# Threshold window of a partially depleted floating-body cell

An n-channel cell stores its state as holes in a p-type body that has no contact. Let $V_b$ be the body voltage relative to the source. The threshold voltage with the body at $V_b$ lies below the threshold voltage at $V_b=0$ by

$$
\Delta V_T=\gamma\left[\sqrt{F}-\sqrt{F-V_b}\right],\qquad 0\le V_b<F .
$$

For a small stored hole charge $Q$ this becomes

$$
\Delta V_T\simeq\frac{C_d}{C_{ox}}\,\frac{Q}{C_b}.
$$

The first form answers how far a known body voltage moves the threshold. The second answers how far a known charge moves it. Both are derived twice below, first from the potential in the body and then from an energy minimum.

## Conventions and model

All voltages are relative to the grounded source, and the drain is held close to source potential. Charges and capacitances are per unit gate area. The depth $x$ runs from the semiconductor surface into the body.

The electrostatic potential $\psi$ is zero in the neutral body when $V_b=0$. A body voltage $V_b$ therefore lifts the neutral body to $\psi=V_b$. The other symbols are:

- $q$: the elementary charge, taken positive
- $N$: the uniform acceptor density of the body
- $\varepsilon$: the permittivity of the semiconductor
- $C_{ox}=\varepsilon_{ox}/t_{eq}$: the gate capacitance, with equivalent oxide thickness $t_{eq}$ and reference oxide permittivity $\varepsilon_{ox}$
- $V_{FB}$: the gate-to-body voltage at flat band, equal in both stored states
- $F$: the surface potential at threshold
- $W$: the width of the depletion layer under the gate, with $W_0$ its value at threshold for $V_b=0$
- $\gamma=\sqrt{2\varepsilon qN}/C_{ox}$: the body factor
- $C_d=\varepsilon/W_0$: the depletion capacitance
- $C_p$: the capacitance from the body to source, drain and substrate, all at fixed potentials
- $C_b=C_d+C_p$: the total body capacitance at threshold

The body is partially depleted: a neutral layer remains below the depletion layer. The depletion layer is taken as free of mobile carriers, with an abrupt lower edge.

The stored charge $Q$ is the excess of holes over a reference state, which has $V_b=0$ when the gate is at threshold. This excess is conserved while the gate is swept to find the threshold.

The numerical cell has a high-k gate with $t_{eq}=$ 1.2 nm. Its other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| relative permittivity of the reference oxide | 3.9 |
| relative permittivity of the semiconductor | 11.7 |
| acceptor density $N$ | 10¹⁸ cm$^{-3}$ |
| surface potential at threshold $F$ | 0.9 V |
| body thickness | 80 nm |
| ratio $C_p/C_{ox}$ | 0.05 |

The back interface of this model cell is assumed to carry no depletion layer.

## Route 1: potential and charge in the body

### Step 1: what the body voltage leaves unchanged

Channel electrons are in equilibrium with the source. For nondegenerate electrons at temperature $T$, their density at the surface is

$$
n_s=n_0\exp\!\left(\frac{q\psi_s}{k_BT}\right),
$$

where $\psi_s$ is the surface potential and $n_0$ is the density at $\psi=0$. Neither $n_0$ nor the exponent contains $V_b$, because the source sets the filling of the electron states. If threshold is defined by a fixed $n_s$, it occurs at a fixed surface potential, $\psi_s=F$.

The body voltage changes the potential at the other end of the depletion layer. The band bending across that layer at threshold is therefore $F-V_b$.

### Step 2: solve for the depletion width

The charge density in the depletion layer is $-qN$, so Poisson's equation reads

$$
\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon},\qquad 0<x<W .
$$

At the lower edge, $\psi(W)=V_b$ and $\psi'(W)=0$. Integrating twice from that edge gives

$$
\psi(x)=V_b+\frac{qN}{2\varepsilon}(W-x)^2 .
$$

Setting $\psi(0)=F$ yields

$$
W=\sqrt{\frac{2\varepsilon(F-V_b)}{qN}} .
$$

A positive body voltage narrows the depletion layer. In the model cell $W_0=$ 34.1 nm, which is less than the body thickness. Since $W\le W_0$ for $V_b\ge0$, the neutral layer survives in both states.

### Step 3: add the voltage across the gate dielectric

At the onset of inversion the electron charge is neglected against the depletion charge. The gate charge, counted from flat band, then balances the acceptor charge $qNW$. The gate voltage is the sum of the flat-band voltage, the surface potential and the dielectric drop:

$$
V_T(V_b)=V_{FB}+F+\frac{qNW}{C_{ox}} .
$$

Inserting $W$ gives

$$
V_T(V_b)=V_{FB}+F+\gamma\sqrt{F-V_b}.
$$

The term $F$ stands alone here because $V_T$ is a gate-to-source voltage. The gate-to-body voltage at threshold is $V_T-V_b$.

### Step 4: subtract the two states

The terms $V_{FB}$ and $F$ are common to both states. Their difference is

$$
\Delta V_T=V_T(0)-V_T(V_b)
=\gamma\left[\sqrt F-\sqrt{F-V_b}\right],
$$

which is the first result. Multiplying and dividing by the sum of the roots gives an equivalent form:

$$
\Delta V_T=\frac{\gamma V_b}{\sqrt F+\sqrt{F-V_b}} .
$$

For $V_b\ll F$ the denominator tends to $2\sqrt F$. The coefficient of $V_b$ is then

$$
\frac{\gamma}{2\sqrt F}
=\frac{1}{C_{ox}}\sqrt{\frac{\varepsilon qN}{2F}}
=\frac{1}{C_{ox}}\frac{\varepsilon}{W_0}
=\frac{C_d}{C_{ox}} .
$$

The full window divided by its linear estimate is

$$
\frac{\Delta V_T}{(C_d/C_{ox})V_b}
=\frac{2}{1+\sqrt{1-V_b/F}} .
$$

This ratio exceeds 1 for $0<V_b<F$, so the linear estimate lies below the full window.

### Step 5: replace the body voltage by the stored charge

Added holes go to two places. Some neutralise acceptors at the edge of the depletion layer, whose width falls from $W_0$ to $W$. The others charge $C_p$. Charge conservation gives

$$
Q=C_pV_b+qN(W_0-W).
$$

From the width found in Step 2, $-qN\,dW/dV_b=\varepsilon/W$. At $V_b=0$ the slope of the charge is therefore

$$
\left.\frac{dQ}{dV_b}\right|_{0}=C_p+\frac{\varepsilon}{W_0}=C_p+C_d=C_b .
$$

To first order $V_b=Q/C_b$. Inserting this in the linear window gives

$$
\Delta V_T\simeq\frac{C_d}{C_{ox}}\frac{Q}{C_b}.
$$

Here $C_b$ contains the full $C_d$, without $C_{ox}$ in series. The two thresholds are compared at the same surface potential $F$, so the surface acts as a fixed-potential electrode for the body.

### Numbers for a given body voltage

The model cell has $\gamma=$ 0.200 V$^{1/2}$ and $C_d/C_{ox}=$ 0.106. Its windows are:

| $V_b$ (V) | Full window (mV) | Linear estimate (mV) |
|---|---:|---:|
| 0.1 | 10.9 | 10.6 |
| 0.2 | 22.4 | 21.1 |
| 0.4 | 48.4 | 42.2 |

At fixed $N$, $F$ and $V_b$, the window is proportional to $t_{eq}$ through $1/C_{ox}$. Halving the equivalent oxide thickness halves the threshold window.

The plot below shows the full window and its linear estimate against the body voltage for the model cell, with $t_{eq}=$ 1.2 nm, $N=$ 10¹⁸ cm$^{-3}$ and $F=$ 0.9 V held fixed. Both curves leave the origin with the same slope, and the full window then bends upwards, further and further above the straight line, as $V_b$ approaches $F$.

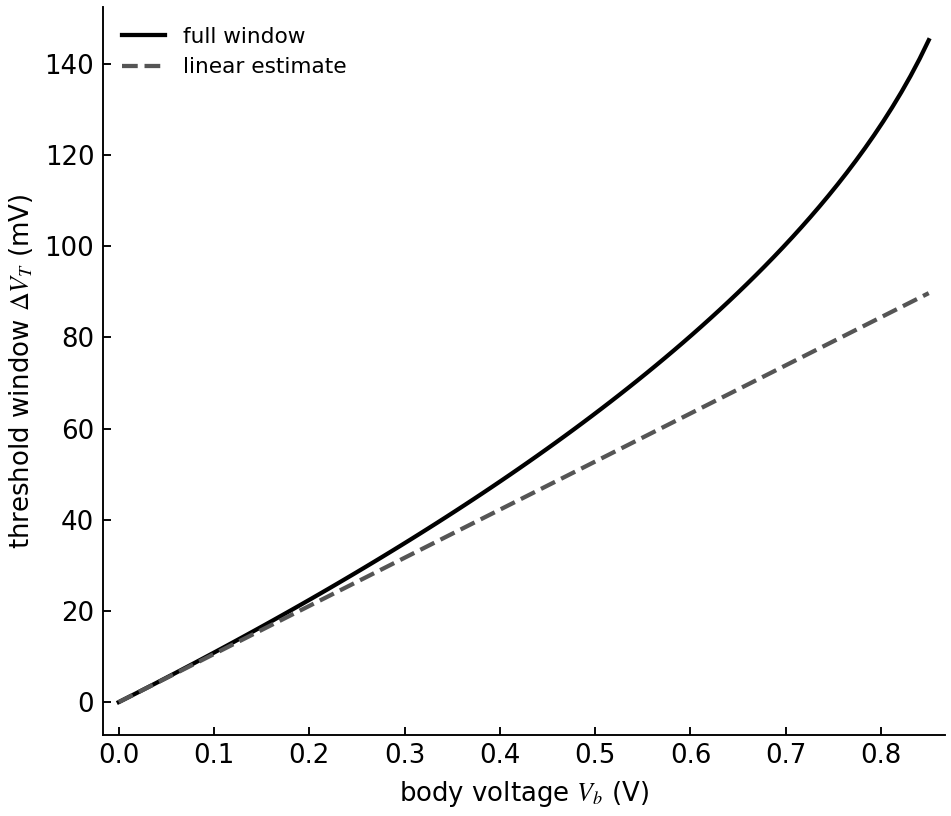

## Route 2: minimum of the energy

This route does not solve for the potential profile. It treats the amounts of charge as variables and finds the state of lowest energy. Threshold appears as the gate voltage at which the first channel electron lowers that energy.

### Step 1: choose the variables

Let $D=qNW\ge0$ be the magnitude of the depletion charge and $\sigma\ge0$ the magnitude of the electron charge in the channel. The gate then carries $D+\sigma$, counted from flat band. Write $U=V_G-V_{FB}$, where $V_G$ is the gate voltage. Contributions of the work-function difference and of fixed charge in the gate stack are contained in $V_{FB}$.

The channel is modelled as a thin sheet at the surface. An electron can enter it from the source without a change of free energy when the surface potential is $F$. The non-electrostatic cost of the sheet charge is thus $\sigma F$.

### Step 2: write the energy at fixed body voltage

The gate dielectric stores $(D+\sigma)^2/(2C_{ox})$. In the depletion layer, Gauss's law gives the field from the charge between $x$ and the field-free neutral body. Its magnitude is $qN(W-x)/\varepsilon$. The stored energy is

$$
\int_0^W\frac{\varepsilon}{2}\left[\frac{qN(W-x)}{\varepsilon}\right]^2dx
=\frac{q^2N^2W^3}{6\varepsilon}
=\frac{D^3}{6\varepsilon qN}.
$$

The voltage sources carry hole charge $D$ from the body to the gate and do the work $D(U-V_b)$. They also supply the gate charge that balances the channel electrons, with work $\sigma U$. Subtracting this work and adding the cost $\sigma F$ gives

$$
\Omega=\frac{(D+\sigma)^2}{2C_{ox}}
+\frac{D^3}{6\varepsilon qN}
-D(U-V_b)-\sigma(U-F).
$$

### Step 3: minimise it and locate threshold

For an empty channel, $\sigma=0$, the condition $\partial\Omega/\partial D=0$ reads

$$
\frac{D}{C_{ox}}+\frac{D^2}{2\varepsilon qN}=U-V_b .
$$

The second derivative, $1/C_{ox}+D/(\varepsilon qN)$, is positive, so this is a minimum. The energy change per unit of electron charge added to the empty channel is

$$
\left.\frac{\partial\Omega}{\partial\sigma}\right|_{\sigma=0}
=\frac{D}{C_{ox}}-U+F .
$$

While this is positive, the channel stays empty. As $U$ rises and $D$ follows its minimum, the expression changes at the rate

$$
\frac{1/C_{ox}}{1/C_{ox}+D/(\varepsilon qN)}-1<0
\qquad(D>0).
$$

It therefore falls through zero, and that point is threshold:

$$
U_T=F+\frac{D}{C_{ox}} .
$$

Putting $U=U_T$ into the minimum condition cancels the dielectric drop and leaves

$$
\frac{D^2}{2\varepsilon qN}=F-V_b,
\qquad
D=\sqrt{2\varepsilon qN(F-V_b)} .
$$

Since $V_T=V_{FB}+U_T$, the difference of the two thresholds is

$$
\Delta V_T=\frac{D(0)-D(V_b)}{C_{ox}}
=\gamma\left[\sqrt F-\sqrt{F-V_b}\right].
$$

The first result follows again, now from two conditions on one energy function.

### Step 4: isolate the body

Now let the body hold a fixed excess charge $Q$ at a free voltage. Let $D_0=\sqrt{2\varepsilon qNF}$ be the depletion charge in the reference state at threshold. Of the added holes, $D_0-D$ neutralise acceptors. The charge on $C_p$, counted from the reference state, is the remainder:

$$
P=Q-D_0+D .
$$

For constant $C_p$ its energy is $P^2/(2C_p)$. No external source transfers charge to the body any more, so the energy function becomes

$$
\Omega_Q=\frac{(D+\sigma)^2}{2C_{ox}}
+\frac{D^3}{6\varepsilon qN}
+\frac{(Q-D_0+D)^2}{2C_p}
-(D+\sigma)U+\sigma F .
$$

At threshold, the derivatives with respect to $D$ and $\sigma$ both vanish at $\sigma=0$:

$$
\frac{D}{C_{ox}}+\frac{D^2}{2\varepsilon qN}
+\frac{Q-D_0+D}{C_p}-U=0,
$$

$$
\frac{D}{C_{ox}}-U+F=0 .
$$

Subtracting the second from the first eliminates the gate voltage:

$$
\frac{D^2}{2\varepsilon qN}+\frac{Q-D_0+D}{C_p}=F .
$$

For $Q=0$ this is solved by $D=D_0$, as the reference state requires.

### Step 5: take the small-charge limit

Set $D=D_0-s$, where $s=C_{ox}\Delta V_T$ is the loss of depletion charge. Because $D_0/(\varepsilon qN)=W_0/\varepsilon=1/C_d$, the last equation becomes

$$
Q=s+C_p\left(\frac{s}{C_d}-\frac{s^2}{2\varepsilon qN}\right).
$$

To first order in $s$,

$$
Q\simeq s\,\frac{C_d+C_p}{C_d}=s\,\frac{C_b}{C_d},
\qquad
\Delta V_T=\frac{s}{C_{ox}}\simeq\frac{C_d}{C_{ox}}\frac{Q}{C_b}.
$$

This is the second result. The omitted quadratic term is negative, so $Q\le sC_b/C_d$. For constant $C_p$, the small-charge formula is thus a lower bound on the window.

The bracket multiplying $C_p$ is the body voltage. The relation can therefore also be written as

$$
C_{ox}\Delta V_T=Q-C_pV_b .
$$

For $V_b\ge0$ the window cannot exceed $Q/C_{ox}$. Holes that charge $C_p$ do not reduce the depletion charge under the gate, and their share is lost from the window.

### Numbers for a given stored charge

Take a stored hole density $Q/q$ of 10¹¹ cm$^{-2}$. Solving the quadratic relation for $s$ gives a window of 3.790 mV in the model cell. The small-charge formula gives 3.778 mV.

A body voltage of 0.4 V needs a stored density of 1.23 × 10¹² cm$^{-2}$. For this charge the full window is 48.4 mV and the small-charge formula gives 46.4 mV. In both cases the formula lies below the full window, as the inequality requires.

## What each route assumes

Both routes use the same physical cell:

- The problem is one-dimensional under the gate, with uniform $N$ and a drain close to source potential.
- The depletion layer has an abrupt edge and ends in a neutral body.
- $V_{FB}$, $C_{ox}$ and $F$ are equal in the two stored states.
- In the charge formula, $Q$ is conserved during the gate sweep, and source, drain and substrate stay at fixed potentials.

**Route 1** further assumes nondegenerate channel electrons in equilibrium with the source. It defines threshold by a fixed surface density and neglects the electron charge in the gate balance at that point. Its small-charge step needs $C_p$ as a slope at $V_b=0$, so a capacitance that varies smoothly with voltage is allowed.

**Route 2** assumes that the charges settle at the minimum of the energy function. It replaces the gradual filling of the channel by a sheet that starts to fill at surface potential $F$. At its threshold the electron charge is zero by construction. Its energy for the isolated body takes $C_p$ as constant, and the lower bound for finite $Q$ rests on that premise.

The routes thus differ in how they define the onset of the channel. They share the value $F$ at that onset and the depletion charge that the gate must balance.